# Einstein relations for degenerate levels and the Balmer α multiplet

**Conventions.** SI units are used, and $e$ is the positive elementary charge. A free atom in vacuum, without static fields, has a lower level 1 with $g_1$ orthonormal states $|a\rangle$ and an upper level 2 with $g_2$ orthonormal states $|b\rangle$. The states of each level transform among themselves under rotations. They are equally populated, without coherences, unless a problem says otherwise. The number densities $N_1$ and $N_2$ are summed over the states of a level. The level spacing is

$$E_2-E_1=h\nu=\hbar\omega=hc\tilde\nu .$$

The spectral energy density $\rho_\nu$ is the radiant energy per unit volume and per unit interval of $\nu$, summed over directions and polarisations. For isotropic, unpolarised radiation whose density is constant across the line, the Einstein coefficients are defined by the numbers of transitions per unit volume and time:

- absorption: $N_1B_{12}\rho_\nu$,
- stimulated emission: $N_2B_{21}\rho_\nu$,
- spontaneous emission: $N_2A_{21}$.

The first index names the initial level. The coefficients are taken to be properties of the atom, independent of the temperature and of $\rho_\nu$.

## Problem 1. The equilibrium field

Count the electromagnetic modes in a volume $V$ whose linear dimensions are large compared with the wavelength, and find $\rho_\nu$ at temperature $T$.

**Solution.** With periodic boundary conditions, each allowed wave vector occupies a volume $(2\pi)^3/V$ in wave-vector space and carries two polarisations. The modes with frequencies below $\nu$ fill a sphere of radius $2\pi\nu/c$, so their number is

$$2\,\frac{V}{(2\pi)^3}\,\frac{4\pi}{3}\left(\frac{2\pi\nu}{c}\right)^3=\frac{8\pi V\nu^3}{3c^3}.$$

Differentiation gives $8\pi\nu^2/c^3$ modes per unit volume and unit frequency.

A mode holding $p$ photons has the energy $ph\nu$ above the vacuum. With $\xi=h\nu/k_BT$, its partition function is $Z=\sum_{p=0}^{\infty}e^{-p\xi}=(1-e^{-\xi})^{-1}$, and its mean photon number is

$$\bar n=-\frac{d\ln Z}{d\xi}=\frac{1}{e^{\xi}-1}.$$

The product of mode density, photon energy and mean photon number is Planck's law:

$$\rho_\nu=\frac{D}{e^{\xi}-1},\qquad D=\frac{8\pi h\nu^3}{c^3}.\tag{1}$$

## Problem 2. Detailed balance

(a) Derive two relations among $A_{21}$, $B_{12}$ and $B_{21}$ from thermal equilibrium. (b) Find the ratio of stimulated to spontaneous emission in a Planck field. (c) Rewrite the relation between $A_{21}$ and $B_{21}$ for energy densities per unit $\omega$ and per unit $\tilde\nu$.

**Solution.** (a) By the principle of detailed balance, the upward and downward radiative rates between the two levels are equal in equilibrium:

$$N_1B_{12}\rho_\nu=N_2\left(A_{21}+B_{21}\rho_\nu\right).\tag{2}$$

The Boltzmann factor applies to each state, so the level populations obey $N_2/N_1=(g_2/g_1)e^{-\xi}$. Insert this ratio and Eq. (1) into Eq. (2), and multiply by $g_1e^{\xi}(e^{\xi}-1)/N_1$:

$$D\,g_1B_{12}\,e^{\xi}=g_2A_{21}\left(e^{\xi}-1\right)+D\,g_2B_{21}.$$

Collecting the terms in $e^{\xi}$ gives

$$\left(D\,g_1B_{12}-g_2A_{21}\right)e^{\xi}+g_2\left(A_{21}-DB_{21}\right)=0 .$$

This must hold at every temperature, while neither bracket depends on temperature. Both brackets therefore vanish:

$$\boxed{g_1B_{12}=g_2B_{21},\qquad A_{21}=\frac{8\pi h\nu^3}{c^3}\,B_{21}}\tag{3}$$

Since the coefficients are properties of the atom, Eq. (3) also holds when $N_2/N_1$ and $\rho_\nu$ are not thermal, provided the states within each level remain equally populated.

(b) From Eqs. (1) and (3), $B_{21}\rho_\nu/A_{21}=\rho_\nu/D=\bar n$. The ratio is the mean photon number per mode and contains no degeneracy factor.

(c) The energy in a given spectral interval does not depend on the variable used: $\rho_\nu\,d\nu=\rho_\omega\,d\omega=\rho_{\tilde\nu}\,d\tilde\nu$. Hence $\rho_\omega=\rho_\nu/2\pi$ and $\rho_{\tilde\nu}=c\rho_\nu$. The rate $B\rho$ must be unchanged as well, so $B^{\omega}=2\pi B$ and $B^{\tilde\nu}=B/c$. Equation (3) becomes

$$A_{21}=\frac{\hbar\omega^3}{\pi^2c^3}\,B^{\omega}_{21}=8\pi hc\,\tilde\nu^3B^{\tilde\nu}_{21}.$$

The relation $g_1B_{12}=g_2B_{21}$ keeps its form, because both sides acquire the same factor. Below, $B$ without a superscript refers to $\rho_\nu$.

## Problem 3. Absorption and the line strength

Let $\mathbf d$ be the electric dipole operator, and define the line strength

$$S=\sum_{a=1}^{g_1}\sum_{b=1}^{g_2}\left|\langle b|\mathbf d|a\rangle\right|^2.\tag{4}$$

Express $B_{12}$ and $B_{21}$ through $S$. Use the electric dipole coupling $-\mathbf d\cdot\mathbf E$, first-order perturbation theory and the rotating-wave approximation. The spectral components of the field have independent random phases. The interaction time $t$ satisfies $\omega t\gg1$, the transition probability stays small, and the spectrum is constant over a range much wider than $1/t$.

**Solution.** With the projectors $P_1$ and $P_2$ on the two levels, $S=\sum_i\mathrm{Tr}(P_1d_iP_2d_i)$, where $i$ runs over the Cartesian components. Thus $S$ is symmetric in the two levels and independent of the basis within each. Both projectors commute with rotations, so the tensor $\mathrm{Tr}(P_1d_iP_2d_j)$ is isotropic and equals $S\delta_{ij}/3$. For any real unit polarisation vector $\boldsymbol\epsilon$ it follows that

$$\sum_{a,b}\left|\langle b|\mathbf d\cdot\boldsymbol\epsilon|a\rangle\right|^2=\frac S3.\tag{5}$$

Consider one component $\mathbf E=E_0\boldsymbol\epsilon\cos\omega't$ with detuning $\Delta=\omega'-\omega$. For an atom initially in $|a\rangle$, the resonant term gives the amplitude

$$c_b(t)=\frac{iE_0}{2\hbar}\langle b|\mathbf d\cdot\boldsymbol\epsilon|a\rangle\int_0^te^{-i\Delta t'}dt',$$

and therefore the probability

$$|c_b|^2=\frac{E_0^2}{\hbar^2}\left|\langle b|\mathbf d\cdot\boldsymbol\epsilon|a\rangle\right|^2\frac{\sin^2(\Delta t/2)}{\Delta^2}.$$

The cycle-averaged energy density of this component, electric plus magnetic, is $\varepsilon_0E_0^2/2$. Probabilities from components with random phases add, so we replace $E_0^2$ by $2\rho_\omega\,d\omega'/\varepsilon_0$ and integrate. With

$$\int_{-\infty}^{\infty}\frac{\sin^2(\Delta t/2)}{\Delta^2}\,d\Delta=\frac{\pi t}{2},$$

the probability grows linearly in time, at the rate

$$w_{a\to b}=\frac{\pi\rho_\omega}{\varepsilon_0\hbar^2}\left|\langle b|\mathbf d\cdot\boldsymbol\epsilon|a\rangle\right|^2 .$$

The rate per atom in level 1 is the sum over the final states $b$, averaged over the $g_1$ initial states $a$. By Eq. (5) it equals $\pi\rho_\omega S/(3\varepsilon_0\hbar^2g_1)$ for every polarisation and direction. For stimulated emission the squared matrix elements are the same, and the average runs over the $g_2$ upper states. Substituting $\rho_\omega=\rho_\nu/2\pi$ gives

$$B_{12}=\frac{S}{6\varepsilon_0\hbar^2g_1},\qquad B_{21}=\frac{S}{6\varepsilon_0\hbar^2g_2}.\tag{6}$$

This reproduces the first relation of Eq. (3) and shows that the degeneracies enter through the average over initial states.

## Problem 4. Spontaneous emission

(a) Express $A_{21}$ through $S$. (b) Check the result with Fermi's golden rule for the quantised field, in which the squared matrix element for emitting one photon into an empty mode is $(\hbar\omega/2\varepsilon_0V)\,|\langle a|\mathbf d\cdot\boldsymbol\epsilon|b\rangle|^2$.

**Solution.** (a) In terms of $\omega$, the factor in Eq. (3) is $D=2\hbar\omega^3/\pi c^3$. Multiplying it by $B_{21}$ from Eq. (6) gives

$$\boxed{A_{21}=\frac{\omega^3S}{3\pi\varepsilon_0\hbar c^3g_2}}\tag{7}$$

(b) Write $\mathbf d_{ab}=\langle a|\mathbf d|b\rangle$. For a photon direction $\hat{\mathbf k}$, the two transverse polarisations together contribute $|\mathbf d_{ab}|^2-|\hat{\mathbf k}\cdot\mathbf d_{ab}|^2$. The integral of this expression over all directions is $(8\pi/3)|\mathbf d_{ab}|^2$.

By the mode count of Problem 1, there are $V\omega^2/(2\pi c)^3$ modes per polarisation, unit solid angle and unit $\omega$. The golden rule then gives the decay rate of one upper state into level 1:

$$\Gamma_b=\frac{2\pi}{\hbar^2}\,\frac{\hbar\omega}{2\varepsilon_0V}\,\frac{V\omega^2}{(2\pi c)^3}\,\frac{8\pi}{3}\sum_a|\mathbf d_{ab}|^2=\frac{\omega^3}{3\pi\varepsilon_0\hbar c^3}\sum_a|\mathbf d_{ab}|^2.\tag{8}$$

The average $g_2^{-1}\sum_b\Gamma_b$ is Eq. (7). The Einstein coefficient $A_{21}$ is thus the mean of the decay rates of the upper states into level 1.

## Problem 5. Oscillator strength and integrated absorption

The dimensionless absorption oscillator strength is defined, with the electron mass $m_e$, by

$$g_1f_{12}=\frac{2m_e\omega}{3\hbar e^2}\,S.\tag{9}$$

(a) Relate $A_{21}$ to $f_{12}$ and evaluate the constant for wavenumbers in cm⁻¹. (b) For a line that is narrow compared with $\nu$, find the frequency integrals of the absorption cross section and of the net absorption coefficient.

**Solution.** (a) Solve Eq. (9) for $S$ and insert it into Eq. (7):

$$g_2A_{21}=\frac{e^2\omega^2}{2\pi\varepsilon_0m_ec^3}\,g_1f_{12}.$$

With $\omega=2\pi c\tilde\nu$ this becomes

$$\boxed{g_2A_{21}=C\,\tilde\nu^2g_1f_{12},\qquad C=\frac{2\pi e^2}{\varepsilon_0m_ec}}\tag{10}$$

The constant is $C=$ 0.6670 cm² s⁻¹. In numerical form,

$g_2A_{21}=$ 0.667 $(\tilde\nu/\mathrm{cm^{-1}})^2\,g_1f_{12}\ \mathrm{s^{-1}}$.

(b) By Eq. (5), the coefficients $B$ apply to a directed beam as well as to isotropic radiation. Let $\phi(\nu')$ be the line profile, normalised to $\int\phi\,d\nu'=1$. An atom in level 1 absorbs from the interval $d\nu'$ at the rate $B_{12}\rho_{\nu'}\phi\,d\nu'$. For a narrow line, the photon flux in that interval is $c\rho_{\nu'}d\nu'/h\nu$. The quotient is the cross section $\sigma=(h\nu/c)B_{12}\phi$. Equations (6) and (9) then give

$$\int\sigma\,d\nu'=\frac{h\nu}{c}B_{12}=\frac{e^2}{4\varepsilon_0m_ec}\,f_{12}.\tag{11}$$

Stimulated emission returns photons to the beam. The net absorption coefficient $\kappa$, the fractional loss of intensity per unit length, therefore has the integral $(h\nu/c)(N_1B_{12}-N_2B_{21})$. By Eq. (3),

$$\int\kappa\,d\nu'=N_1(1-\eta)\int\sigma\,d\nu',\qquad\eta=\frac{g_1N_2}{g_2N_1}.\tag{12}$$

The number $\eta$ is the ratio of the upper to the lower population per state. The integrated absorption is positive for $\eta<1$.

## Problem 6. Line strengths of Balmer α

Model the hydrogen atom as an electron and a proton with a nonrelativistic Coulomb interaction. Count the electron spin, leave out the nuclear spin, and omit all relativistic and radiative level shifts. With the reduced mass $\mu=m_em_p/(m_e+m_p)$, the Bohr radius $a_0$ and the Hartree energy $E_h$, the length scale and the energies are

$$a_H=\frac{m_e}{\mu}\,a_0,\qquad E_n=-\frac{\mu}{m_e}\,\frac{E_h}{2n^2}.$$

The dipole operator is $\mathbf d=-e\mathbf r$, where $\mathbf r$ is the relative coordinate. With $x=r/a_H$, the radial functions normalised to $\int_0^\infty R_{nl}^2x^2dx=1$ are

$$R_{2s}=\frac{1}{\sqrt2}\left(1-\frac x2\right)e^{-x/2},\qquad R_{2p}=\frac{x}{2\sqrt6}\,e^{-x/2},$$

$$R_{3s}=\frac{2}{3\sqrt3}\left(1-\frac{2x}{3}+\frac{2x^2}{27}\right)e^{-x/3},$$

$$R_{3p}=\frac{8x}{27\sqrt6}\left(1-\frac x6\right)e^{-x/3},\qquad R_{3d}=\frac{4x^2}{81\sqrt{30}}\,e^{-x/3}.$$

Find the wavenumber of the transition from $n=3$ to $n=2$. Then find $S$, $f_{12}$ and $A_{21}$ for each allowed pair of terms $nl$.

**Solution.** Since $\tfrac12\left(\tfrac14-\tfrac19\right)=\tfrac{5}{72}$, the photon energy is $\hbar\omega=\tfrac{5}{72}(\mu/m_e)E_h$, or 1.889 eV. The model wavenumber is 15233 cm⁻¹, and the vacuum wavelength is 656.5 nm.

The dipole selection rule $\Delta l=\pm1$ allows three pairs of terms: $3s\to2p$, $3p\to2s$ and $3d\to2p$. Each matrix element is the product of an angular and a radial factor.

*Angular factor.* Let $L$ be the larger of the two orbital quantum numbers. The recurrence relation of the spherical harmonics gives

$$\left|\langle L,m|\cos\theta|L-1,m\rangle\right|^2=\frac{L^2-m^2}{4L^2-1}.$$

The sum over $m=-(L-1),\dots,L-1$ is $L/3$. By Eq. (5), the three Cartesian components together give $L$. The dipole operator does not act on spin, so the spin sum supplies a factor 2. The strength of a pair of terms is

$$S_{\rm T}=2L\,M^2e^2a_H^2,\qquad M=\int_0^\infty R_{3l}\,R_{2l'}\,x^3dx.\tag{13}$$

*Radial factor.* Each integrand contains $e^{-x/q}$ with $q=6/5$, and $\int_0^\infty x^ke^{-x/q}dx=k!\,q^{k+1}$. Labelling $M$ by the upper term and integrating power by power,

$$M_{3s}=\frac{q^5}{9\sqrt2}\left(4!-\frac23\,5!\,q+\frac{2}{27}\,6!\,q^2\right)=\frac{2\sqrt2}{9}\,q^6,$$

$$M_{3p}=\frac{4q^5}{27\sqrt3}\left(4!-\frac23\,5!\,q+\frac{1}{12}\,6!\,q^2\right)=\frac{16}{9\sqrt3}\,q^6,$$

$$M_{3d}=\frac{2}{81\sqrt6\sqrt{30}}\,6!\,q^7=\frac{32}{9\sqrt5}\,q^6.$$

A term contains $2(2l+1)$ states. Taking the upper term as level 2 and the lower term as level 1 in Eqs. (7) and (9) gives the following values.

| Transition | $g_2$ | $g_1$ | $M$ | $S_{\rm T}/e^2a_H^2$ | $f_{12}$ | $A_{21}$ (s⁻¹) |
|---|---|---|---|---|---|---|
| $3s\to2p$ | 2 | 6 | 0.938 | 1.76 | 0.0136 | 6.31 × 10⁶ |
| $3p\to2s$ | 6 | 2 | 3.06 | 18.8 | 0.435 | 2.24 × 10⁷ |
| $3d\to2p$ | 10 | 6 | 4.75 | 90.2 | 0.696 | 6.47 × 10⁷ |

## Problem 7. The components of the multiplet

Couple orbital angular momentum and spin to $j=l\pm\tfrac12$, with $j=\tfrac12$ for an $s$ term. Divide each $S_{\rm T}$ among the components $nl_j\to n'l'_{j'}$, and find their oscillator strengths and spontaneous rates. In the model of Problem 6 all components have the same frequency.

**Solution.** Let $P$ project on one term of a pair and $P'$ on the other. The operator $Q=\sum_iPd_iP'd_iP$ commutes with orbital rotations and does not act on spin. By Schur's lemma it is a multiple of the identity within the term. Its trace is $S_{\rm T}$, so every state of the term contributes $S_{\rm T}/[2(2l+1)]$ to the strength, whichever basis is used.

A level $j$ contains $2j+1$ states. The components that share this level therefore obey the sum rule

$$\sum_{j'}S(j,j')=\frac{2j+1}{2(2l+1)}\,S_{\rm T}.\tag{14}$$

The argument applies to the upper and to the lower term alike.

For an $s$–$p$ pair, the $s$ term has a single level. Equation (14), applied to the $p$ term, assigns the fraction $1/3$ to $p_{1/2}$ and $2/3$ to $p_{3/2}$.

For the $d$–$p$ pair, the Wigner–Eckart theorem for a vector operator requires $|j-j'|\le1$, which excludes $d_{5/2}\to p_{1/2}$. The level $d_{5/2}$ then has the single partner $p_{3/2}$, and this component takes $6/10=3/5$ of the strength. The level $p_{1/2}$ has the single partner $d_{3/2}$, and that component takes $2/6=1/3$. The remainder, $1-3/5-1/3=1/15$, belongs to $d_{3/2}\to p_{3/2}$.

There are seven components. With $g=2j+1$ for each level, Eqs. (7) and (9) give:

| Component | $g_2$ | $g_1$ | $S/S_{\rm T}$ | $S/e^2a_H^2$ | $f_{12}$ | $A_{21}$ (s⁻¹) |
|---|---|---|---|---|---|---|
| $3s_{1/2}\to2p_{1/2}$ | 2 | 2 | 1/3 | 0.587 | 0.0136 | 2.10 × 10⁶ |
| $3s_{1/2}\to2p_{3/2}$ | 2 | 4 | 2/3 | 1.17 | 0.0136 | 4.21 × 10⁶ |
| $3p_{1/2}\to2s_{1/2}$ | 2 | 2 | 1/3 | 6.26 | 0.145 | 2.24 × 10⁷ |
| $3p_{3/2}\to2s_{1/2}$ | 4 | 2 | 2/3 | 12.5 | 0.290 | 2.24 × 10⁷ |
| $3d_{3/2}\to2p_{1/2}$ | 4 | 2 | 1/3 | 30.1 | 0.696 | 5.39 × 10⁷ |
| $3d_{3/2}\to2p_{3/2}$ | 4 | 4 | 1/15 | 6.01 | 0.0696 | 1.08 × 10⁷ |
| $3d_{5/2}\to2p_{3/2}$ | 6 | 4 | 3/5 | 54.1 | 0.627 | 6.47 × 10⁷ |

By Eq. (8), $\Gamma_b$ is proportional to $\langle b|Q|b\rangle$, so all states of an upper term decay into $n=2$ at the same rate. The two $3d$ levels confirm this: $\tfrac14\left(\tfrac13+\tfrac1{15}\right)=\tfrac16\cdot\tfrac35=\tfrac1{10}$. The two rates from $3d_{3/2}$ thus add up to the single rate from $3d_{5/2}$, which is the term value 6.47 × 10⁷ s⁻¹.

## Problem 8. Balmer α as one line

Take the whole shell $n=2$ as level 1 and the whole shell $n=3$ as level 2. (a) Find $S$, $f_{12}$, $A_{21}$, both $B$ coefficients and the integrated cross section. (b) Find the mean spontaneous rate if the terms $3s$, $3p$ and $3d$ instead hold equal numbers of atoms.

**Solution.** (a) A shell contains $2n^2$ states, so $g_1=8$ and $g_2=18$. Equation (4) is a sum over pairs of states, so the strengths of the three pairs of terms add to $S=$ 110.7 $e^2a_H^2$.

At a common frequency, the products $g_2A_{21}$ and $g_1f_{12}$ are proportional to $S$ and add in the same way:

$$A_{21}=\frac{2A_{3s\to2p}+6A_{3p\to2s}+10A_{3d\to2p}}{18},$$

$$f_{12}=\frac{6f_{2p\to3s}+2f_{2s\to3p}+6f_{2p\to3d}}{8}.$$

The results are $A_{21}=$ 4.410 × 10⁷ s⁻¹ and $f_{12}=$ 0.6411. As a check, the left side of Eq. (10) is $18A_{21}=$ 7.938 × 10⁸ s⁻¹. Its right side, with $g_1f_{12}=$ 5.129, is 7.938 × 10⁸ s⁻¹.

Equation (6) gives $B_{12}=$ 1.69 × 10²¹ m³ J⁻¹ s⁻² and $B_{21}=$ 7.49 × 10²⁰ m³ J⁻¹ s⁻². Their ratio is $g_2/g_1=9/4$. Multiplying $B_{21}$ by $D=$ 5.89 × 10⁻¹⁴ J s m⁻³ returns $A_{21}$, as Eq. (3) requires. By Eq. (11), the integrated cross section is 0.0170 cm² Hz.

(b) Each term now has the weight $1/3$, so the mean rate per atom is

$$\bar A=\tfrac13\left(A_{3s\to2p}+A_{3p\to2s}+A_{3d\to2p}\right).$$

This is 3.11 × 10⁷ s⁻¹, or 0.706 times the value in (a). The two differ because the three terms have different rates. The shell coefficient $A_{21}$ of (a) rests on the premise that the 18 upper states are equally populated.

## Problem 9. Balmer α in a model process plasma

A uniform model of a hydrogen process plasma contains the atoms of Problem 6. The assumed densities are $N_1=$ 10¹⁰ cm⁻³ in the shell $n=2$ and $N_2=$ 10⁹ cm⁻³ in the shell $n=3$, with equally populated states within each shell.

(a) Find the photon rate and the power emitted spontaneously per unit volume in Balmer α, and their division among the pairs of terms. (b) Find the integrated net absorption coefficient. (c) Find the temperature of a Planck field in which the upward and downward radiative rates of this line would be equal.

**Solution.** (a) The photon rate into all directions is $N_2A_{21}=$ 4.41 × 10¹⁶ cm⁻³ s⁻¹. The power density is $h\nu N_2A_{21}=$ 0.0133 W cm⁻³.

An upper term or level with $g$ states holds the density $gN_2/18$. By Eq. (7), its rate coefficient for a given component is proportional to that component's strength divided by $g$. The degeneracy cancels in the product, so each share of the emission equals the corresponding share of the line strength.

The shares are 1.59 % for $3s\to2p$, 17.0 % for $3p\to2s$ and 81.4 % for $3d\to2p$. The component $3d_{5/2}\to2p_{3/2}$ carries 48.9 % of the total.

(b) The ratio of the populations per state is $\eta=8N_2/(18N_1)=$ 0.0444. Stimulated emission thus cancels 4.44 % of the absorption, and Eq. (12) gives $\int\kappa\,d\nu'=$ 1.63 × 10⁸ cm⁻¹ Hz.

(c) Solve Eq. (2) for the energy density and use both relations of Eq. (3):

$$\rho_\nu=\frac{N_2A_{21}}{N_1B_{12}-N_2B_{21}}=D\,\frac{\eta}{1-\eta}.$$

Comparison with Eq. (1) gives $e^{-\xi}=\eta$, that is,

$$T=\frac{h\nu}{k_B\ln(1/\eta)}.$$

For the model plasma, $T=$ 7040 K. In this field the ratio of stimulated to spontaneous emission is $\bar n=\eta/(1-\eta)=$ 0.0465. The line strength has cancelled from $T$, and all seven components share the same $\nu$ and $\eta$. The same Planck field therefore balances each component of the Balmer α multiplet separately.

How do the upward and downward rates compare in a Planck field of any other temperature? The plot shows the Balmer α rates of Eq. (2) against the temperature of the field, with the populations held at $N_1=$ 10¹⁰ cm⁻³ and $N_2=$ 10⁹ cm⁻³. Absorption exceeds the total emission above 7040 K, whereas stimulated emission overtakes the constant spontaneous emission only at 3.16 × 10⁴ K, where $\bar n=1$.

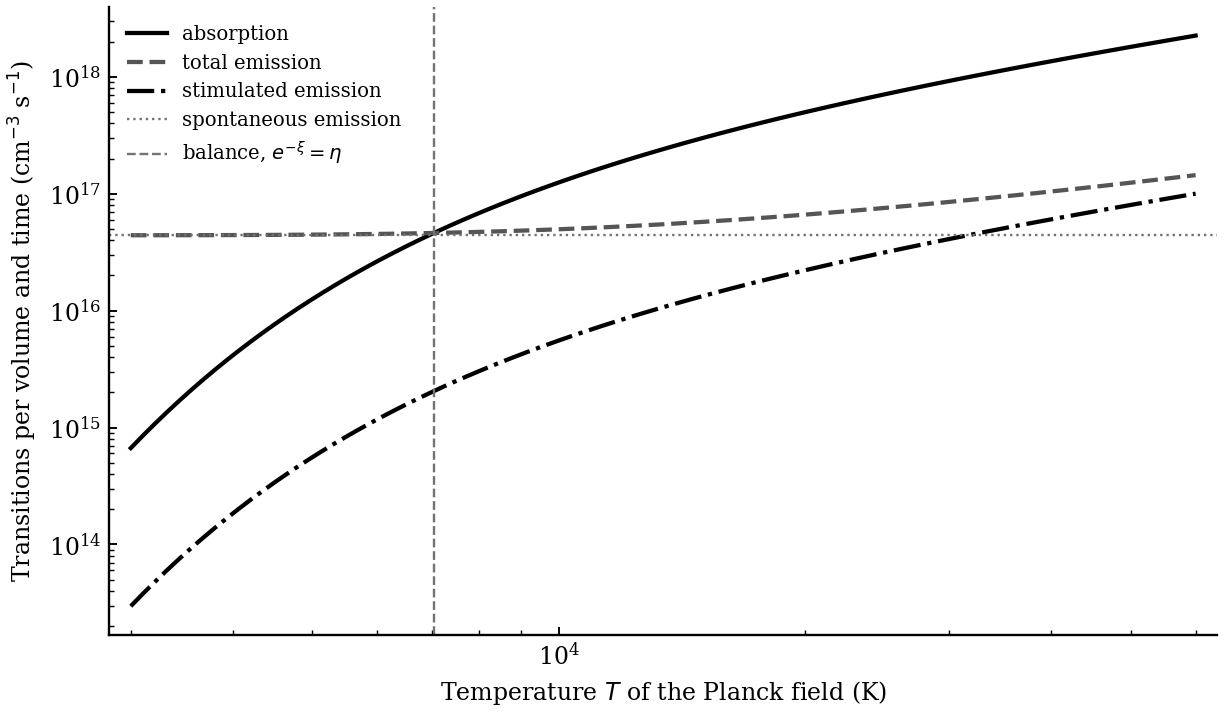

